\section*{Semi-elliptic density profile of a screened parabolic wire}

Electrons of charge $-e$ lie in the plane $z=0$ between silicon ($z<0$) and a gate insulator ($z>0$). The biased gates give each electron the potential energy $\tfrac12 m\omega_0^2x^2$, and nothing depends on the coordinate $y$ along the wire. In the electrostatic limit the number of electrons per area is
\begin{equation}
n(x)=n_0\sqrt{1-\frac{x^2}{b^2}},\qquad |x|\le b,
\label{profile}
\end{equation}
with central density and number of electrons per length
\begin{equation}
n_0=\frac{2\varepsilon m\omega_0^2 b}{e^2},\qquad
n_{\rm 1D}=\frac{\pi\varepsilon m\omega_0^2b^2}{e^2}.
\label{results}
\end{equation}
SI units are used, $e>0$, and $K=m\omega_0^2$ abbreviates the curvature of the imposed parabola. The comments below take the statement phrase by phrase.

\paragraph{1. ``The potential energy $\tfrac12 m\omega_0^2x^2$.''}
This is the energy of an electron in the field of the gates and fixed charges while the wire is empty. The repulsion between the wire's own electrons is not part of it and is added separately. The further premises are these. The electron sheet has no thickness. One wire of the grating is filled and the others are empty. The silicon and the insulator respond as linear dielectrics without mobile charge. The gate metal is so far away that its response to the wire's charge can be left out; comment 10 derives what that response adds.

\paragraph{2. ``$\varepsilon$.''}
The permittivity in \eqref{results} is the mean of the two absolute permittivities,
\begin{equation}
\varepsilon=\tfrac12(\varepsilon_s+\varepsilon_i),
\label{mean}
\end{equation}
where $s$ denotes silicon and $i$ the insulator. To see this, put a line of charge $\lambda$ per length on the interface and try a radial field $E(\rho)$ that is the same on both sides. Its component along the interface is continuous, and its component normal to the interface vanishes there, so both boundary conditions hold away from the line. Gauss's law for a cylinder of radius $\rho$, half in each medium, gives $\pi\rho(\varepsilon_s+\varepsilon_i)E=\lambda$, or $E=\lambda/(2\pi\varepsilon\rho)$. This is the field in a uniform medium of permittivity \eqref{mean}.

The strip $dx'$ is a line with charge $-e\,n(x')\,dx'$ per length. Summing the strips gives an electron at $x$ the total potential energy
\begin{equation}
W(x)=\tfrac12Kx^2-\frac{e^2}{2\pi\varepsilon}\int n(x')\ln\frac{|x-x'|}{\ell}\,dx' .
\label{W}
\end{equation}
The length $\ell$ fixes the zero of energy and drops out of all forces.

\paragraph{3. ``In the electrostatic limit.''}
The limit means that the kinetic energy of the electrons is dropped and $W$ alone decides where they sit. Moving one electron from $x_1$ to $x_2$ then costs $W(x_2)-W(x_1)$. In equilibrium no such move may lower the energy, so with a constant $\mu$
\begin{equation}
W=\mu\ \text{ where } n>0,\qquad W\ge\mu\ \text{ where } n=0 .
\label{equil}
\end{equation}
The first condition is the screening: inside the wire the electrons cancel the imposed parabola. The second condition is needed to fix the edges in comment 7.

\paragraph{4. ``$|x|\le b$.''}
That the electrons fill a single interval follows from \eqref{equil}. The filled region is bounded, because the parabola in \eqref{W} outgrows the logarithm at large $|x|$. Suppose it had an empty gap with electrons on either side. Within the gap
\begin{equation}
W''(x)=K+\frac{e^2}{2\pi\varepsilon}\int\frac{n(x')}{(x-x')^2}\,dx'>0 .
\end{equation}
Since $W$ is continuous, it equals $\mu$ at both ends of the gap. A strictly convex function with equal end values lies below them in between, so $W<\mu$ in the gap. This contradicts \eqref{equil}, and there is no gap.

Let the interval have half-width $b$ and, for the moment, an arbitrary centre $c$. That $c=0$ will be a result.

\paragraph{5. Differentiating through the logarithm.}
Inside the interval $W'=0$. Take $n$ to have a continuous slope there. Cut the piece $|x-x'|<\delta$ out of the integral in \eqref{W} and differentiate. The moving limits contribute $[n(x-\delta)-n(x+\delta)]\ln(\delta/\ell)$, which behaves as $-2\delta\,n'(x)\ln(\delta/\ell)$ and vanishes as $\delta\to0$. What remains is a principal value, marked P:
\begin{equation}
Kx=\frac{e^2}{2\pi\varepsilon}\,{\rm P}\!\!\int\frac{n(x')}{x-x'}\,dx' .
\label{force}
\end{equation}
The left side is the pull of the gates toward the centre, and the right side is the push of the other electrons.

Now set $x=c+b\cos\theta$ and $x'=c+b\cos\varphi$, with both angles between $0$ and $\pi$. The factor $b\sin\varphi$ from $dx'$ leaves $n\sin\varphi$ in the numerator. A cut symmetric in $\varphi$ differs from one symmetric in $x'$ by a width of order $\delta^2$. The integrand there is of order $1/\delta$, so the difference vanishes with $\delta$. The integrals required are therefore
\begin{equation}
I_k={\rm P}\!\!\int_0^\pi\frac{\cos k\varphi}{\cos\varphi-\cos\theta}\,d\varphi
=\pi\,\frac{\sin k\theta}{\sin\theta},\qquad k=0,1,2,\dots
\label{glauert}
\end{equation}

For $k=0$ an antiderivative of the integrand is
\begin{equation}
\frac1{\sin\theta}\,\ln\left|\frac{\sin\frac{\theta+\varphi}2}{\sin\frac{\theta-\varphi}2}\right| .
\label{anti}
\end{equation}
It is zero at $\varphi=0$ and at $\varphi=\pi$. Its values at $\varphi=\theta-\delta$ and $\varphi=\theta+\delta$ differ by an amount that tends to zero, so $I_0=0$.

For $k=1$ write the numerator as $(\cos\varphi-\cos\theta)+\cos\theta$. This gives $I_1=\pi+\cos\theta\,I_0=\pi$.

For higher $k$ use $\cos(k+1)\varphi+\cos(k-1)\varphi=2\cos\varphi\cos k\varphi$ and split $\cos\varphi$ in the same way. As $\int_0^\pi\cos k\varphi\,d\varphi=0$ for $k\ge1$,
\begin{equation}
I_{k+1}+I_{k-1}=2\cos\theta\,I_k .
\end{equation}
The right side of \eqref{glauert} obeys this recurrence and has the same first two members, which proves \eqref{glauert}.

\paragraph{6. Where the square root comes from.}
The profile need not be guessed. Let $n\sin\varphi$ have a cosine series that may be integrated term by term,
\begin{equation}
n\sin\varphi=\sum_{k\ge0}a_k\cos k\varphi .
\end{equation}
The denominator in \eqref{force} is $b(\cos\theta-\cos\varphi)$, opposite in sign to that in \eqref{glauert}. Hence
\begin{equation}
K(c+b\cos\theta)=-\frac{e^2}{2\varepsilon}\sum_{k\ge1}a_k\frac{\sin k\theta}{\sin\theta} .
\end{equation}
Multiply by $\sin\theta$ and use $\cos\theta\sin\theta=\tfrac12\sin2\theta$. The coefficients of a sine series are unique, so
\begin{equation}
a_1=-\frac{2\varepsilon Kc}{e^2},\qquad
a_2=-\frac{\varepsilon Kb}{e^2}=-\frac{n_0}2,\qquad
a_k=0\ \ (k\ge3),
\end{equation}
where $n_0=2\varepsilon Kb/e^2$ as in \eqref{results}. The coefficient $a_0$ stays free, because $I_0=0$. With $\cos2\varphi=1-2\sin^2\varphi$, $A=a_0-n_0/2$ and $B=a_1$,
\begin{equation}
n=n_0\sin\varphi+\frac{A+B\cos\varphi}{\sin\varphi} .
\label{general}
\end{equation}
The first term is the semi-ellipse. The second diverges at an edge unless its numerator vanishes there. Force balance inside the wire does not exclude it.

\paragraph{7. Why the density goes to zero at the edge.}
Look at an electron outside, at $x=c+bu$ with $u>1$. Three ordinary integrals over $0<\varphi<\pi$ are needed:
\begin{align}
\int\frac{d\varphi}{u-\cos\varphi}&=\frac{\pi}{\sqrt{u^2-1}},\label{o1}\\
\int\frac{\cos\varphi\,d\varphi}{u-\cos\varphi}&=\frac{\pi u}{\sqrt{u^2-1}}-\pi,\label{o2}\\
\int\frac{\sin^2\varphi\,d\varphi}{u-\cos\varphi}&=\pi\left(u-\sqrt{u^2-1}\right).\label{o3}
\end{align}
The first is a standard integral. The second follows from $\cos\varphi=u-(u-\cos\varphi)$, and the third from $\sin^2\varphi=(1-u^2)+(u-\cos\varphi)(u+\cos\varphi)$.

Insert \eqref{general} into the slope of $W$. The terms linear in $u$ cancel by the definition of $n_0$, and the terms with $c$ cancel by the value of $B$. The remainder is
\begin{equation}
W'=Kb\sqrt{u^2-1}-\frac{e^2}{2\varepsilon}\,\frac{A+Bu}{\sqrt{u^2-1}} .
\label{outside}
\end{equation}
If $A+B>0$, then $W'\to-\infty$ as $u\to1$. An electron just outside would have $W<\mu$, against \eqref{equil}, and the wire would spill over. If $A+B<0$, then \eqref{general} gives a negative density near $\varphi=0$. Hence $A+B=0$. The mirror image $x\to-x$ reverses the signs of $B$ and $c$, so the left edge demands $A-B=0$. Together, $A=B=0$.

Since $B$ is proportional to $c$, the wire is centred on the minimum of the parabola. Then $\sin\varphi=\sqrt{1-x^2/b^2}$, and \eqref{general} becomes \eqref{profile}. Equation \eqref{outside} reduces to $W'=Kb\sqrt{u^2-1}>0$ on the right, and the mirrored statement holds on the left. Both conditions \eqref{equil} are therefore met.

\paragraph{8. ``Electrons per length.''}
The area under the semi-ellipse gives
\begin{equation}
n_{\rm 1D}=\int_{-b}^{b}n\,dx=\frac{\pi}{2}\,n_0b=\frac{\pi\varepsilon Kb^2}{e^2},
\end{equation}
the second part of \eqref{results}. If the filling is given instead of the width,
\begin{equation}
b=\sqrt{\frac{e^2n_{\rm 1D}}{\pi\varepsilon K}},\qquad n_0=\frac{2n_{\rm 1D}}{\pi b} .
\label{inverse}
\end{equation}
At fixed $K$ both $b$ and $n_0$ grow as $\sqrt{n_{\rm 1D}}$: added electrons widen the wire and raise its central density by the same factor. The mass enters through $K=m\omega_0^2$ alone, so electrons of another mass in the same gate field have the same profile.

\paragraph{9. ``Limit'': wide compared with what?}
Restore the kinetic energy in its local form. Take zero temperature, an isotropic mass $m$ in the plane, and $g$ spin and valley states for each wave vector. Filling states up to wave number $k_F$ gives $n=gk_F^2/(4\pi)$, so the local Fermi energy is
\begin{equation}
E_F=\frac{\hbar^2k_F^2}{2m}=\frac{2\pi\hbar^2}{gm}\,n .
\end{equation}
In the local description $W+E_F$, rather than $W$, is constant inside the wire. Measure lengths in $b$ and densities in $n_0=2\varepsilon Kb/e^2$, so that $x=bu$ and $n=n_0\nu$, and divide by $Kb^2$:
\begin{equation}
\frac{u^2}2-\frac1\pi\int\nu(u')\ln|u-u'|\,du'+\Lambda\,\nu(u)={\rm const},
\label{scaled}
\end{equation}
\begin{equation}
\Lambda=\frac{a_B}{g\,b},\qquad a_B=\frac{4\pi\varepsilon\hbar^2}{me^2} .
\label{Lambda}
\end{equation}
The kinetic energy enters through $\Lambda$ alone. The electrostatic limit is $\Lambda\ll1$, which $b\gg a_B$ ensures. The length $a_B$ is the Bohr radius formed with the mass $m$ and the mean permittivity.

To see where in the wire the neglect is justified, evaluate the neglected force on the semi-ellipse $\nu=\sqrt{1-u^2}$. Its ratio to the force of the parabola is
\begin{equation}
\frac{\Lambda\,|\nu'(u)|}{|u|}=\frac{\Lambda}{\sqrt{1-u^2}} .
\label{ratio}
\end{equation}
At a fixed interior point this tends to zero with $\Lambda$. At fixed $\Lambda$ it diverges toward the edge, so \eqref{profile} is a statement about the interior of the wire.

\paragraph{10. ``Gates'': the metal responds.}
Model the grating as a metal plane at height $d$ above the electrons, with gaps of negligible width between its fingers, so that the bias prescribes the potential all over the plane. The bias pattern produces the parabola. The response to the wire's charge is then that of a grounded plane.

For a sheet charge of wave number $q>0$ the potential varies as $e^{qz}$ in the silicon and as $\sinh q(d-z)$ in the insulator. The jump of the normal displacement shows that the amplitude at $z=0$, per unit of sheet charge, is $1/\{q[\varepsilon_s+\varepsilon_i\coth qd]\}$. Without metal it is $1/\{q[\varepsilon_s+\varepsilon_i]\}$. The difference is $G(q)/q$ with
\begin{equation}
G=-\frac{2\varepsilon_i}{(\varepsilon_s+\varepsilon_i)^2}\,\frac{e^{-2qd}}{1-re^{-2qd}},\qquad
r=\frac{\varepsilon_s-\varepsilon_i}{\varepsilon_s+\varepsilon_i} .
\label{G}
\end{equation}

A line of $N$ electrons per length, at lateral distance $s$, adds through the metal the slope $-(e^2N/\pi)\int_0^\infty G\sin(qs)\,dq$ to the potential energy. Let $b\ll d$. The exponential restricts $q$ to the order of $1/d$, so $\sin(qs)$ may be replaced by $qs$. Summed over a density symmetric about $x=0$, the distances $s=x-x'$ give $n_{\rm 1D}x$. The added slope is thus $K_gx$, and expanding the fraction in powers of $r$ gives
\begin{equation}
K_g=\frac{e^2n_{\rm 1D}\,\varepsilon_i}{2\pi(\varepsilon_s+\varepsilon_i)^2d^2}\,\frac{{\rm Li}_2(r)}{r},\qquad
{\rm Li}_2(r)=\sum_{k\ge1}\frac{r^k}{k^2} .
\end{equation}
With $b$ from \eqref{inverse}, its ratio to the imposed curvature is
\begin{equation}
\frac{K_g}{K}=\frac{\varepsilon_i}{4(\varepsilon_s+\varepsilon_i)}\,\frac{{\rm Li}_2(r)}{r}\,\frac{b^2}{d^2} .
\label{gate}
\end{equation}
To this order the metal adds another parabola. The profile stays semi-elliptic with $K$ replaced by $K+K_g$, and at fixed $n_{\rm 1D}$ the half-width shrinks by the factor $(1+K_g/K)^{-1/2}$.

\paragraph{11. Numbers for a silicon MOS grating-gate wire.}
Let the wire hold 500 electrons per $\mu$m. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K), used here as a constant of the zero-temperature model. The other parameters are assumed: $\hbar\omega_0=$ 4 meV, a mass of 0.2 free-electron masses, $g=$ 4, an insulator of relative permittivity 4, and a gate distance $d=$ 300 nm.

The mean relative permittivity is 7.85. Equation \eqref{inverse} gives the half-width and the central density:
\begin{itemize}
\item $b=$ 93.5 nm;
\item $n_0=$ 3.41 electrons per $\mu$m of length and nm of width.
\end{itemize}
Between the centre and the edge the empty parabola rises by $\tfrac12Kb^2=$ 183 meV. In the filled wire the electrons cancel this rise.

The imposed parabola $\tfrac12Kx^2$ of the empty wire is compared here with the total potential energy $W-\mu$ in the electrostatic limit for 500 electrons per $\mu$m, at $\hbar\omega_0=$ 4 meV, a mass of 0.2 free-electron masses and a mean relative permittivity of 7.85. Between the edges $x=\pm b$ the filled wire is flat. Outside them $W-\mu$, obtained by integrating the slope $W'$ of comment 7 from the edge, rises but stays below the parabola.

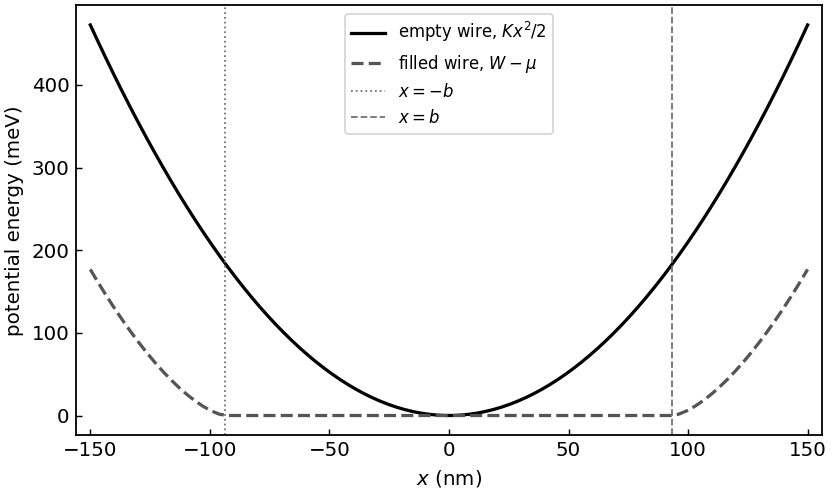

The same numbers give the size of the neglected kinetic force and of the gate's response. The Bohr radius in \eqref{Lambda} is 2.08 nm, so $b/a_B=$ 45. By \eqref{ratio} the neglected kinetic force is 0.56\% of the parabola's force near the centre and 1.3\% at $x=\tfrac9{10}b$. The half-width is less than a third of the gate distance, and \eqref{gate} gives $K_g/K=$ 0.72\%. Including this term changes the half-width to 93.1 nm.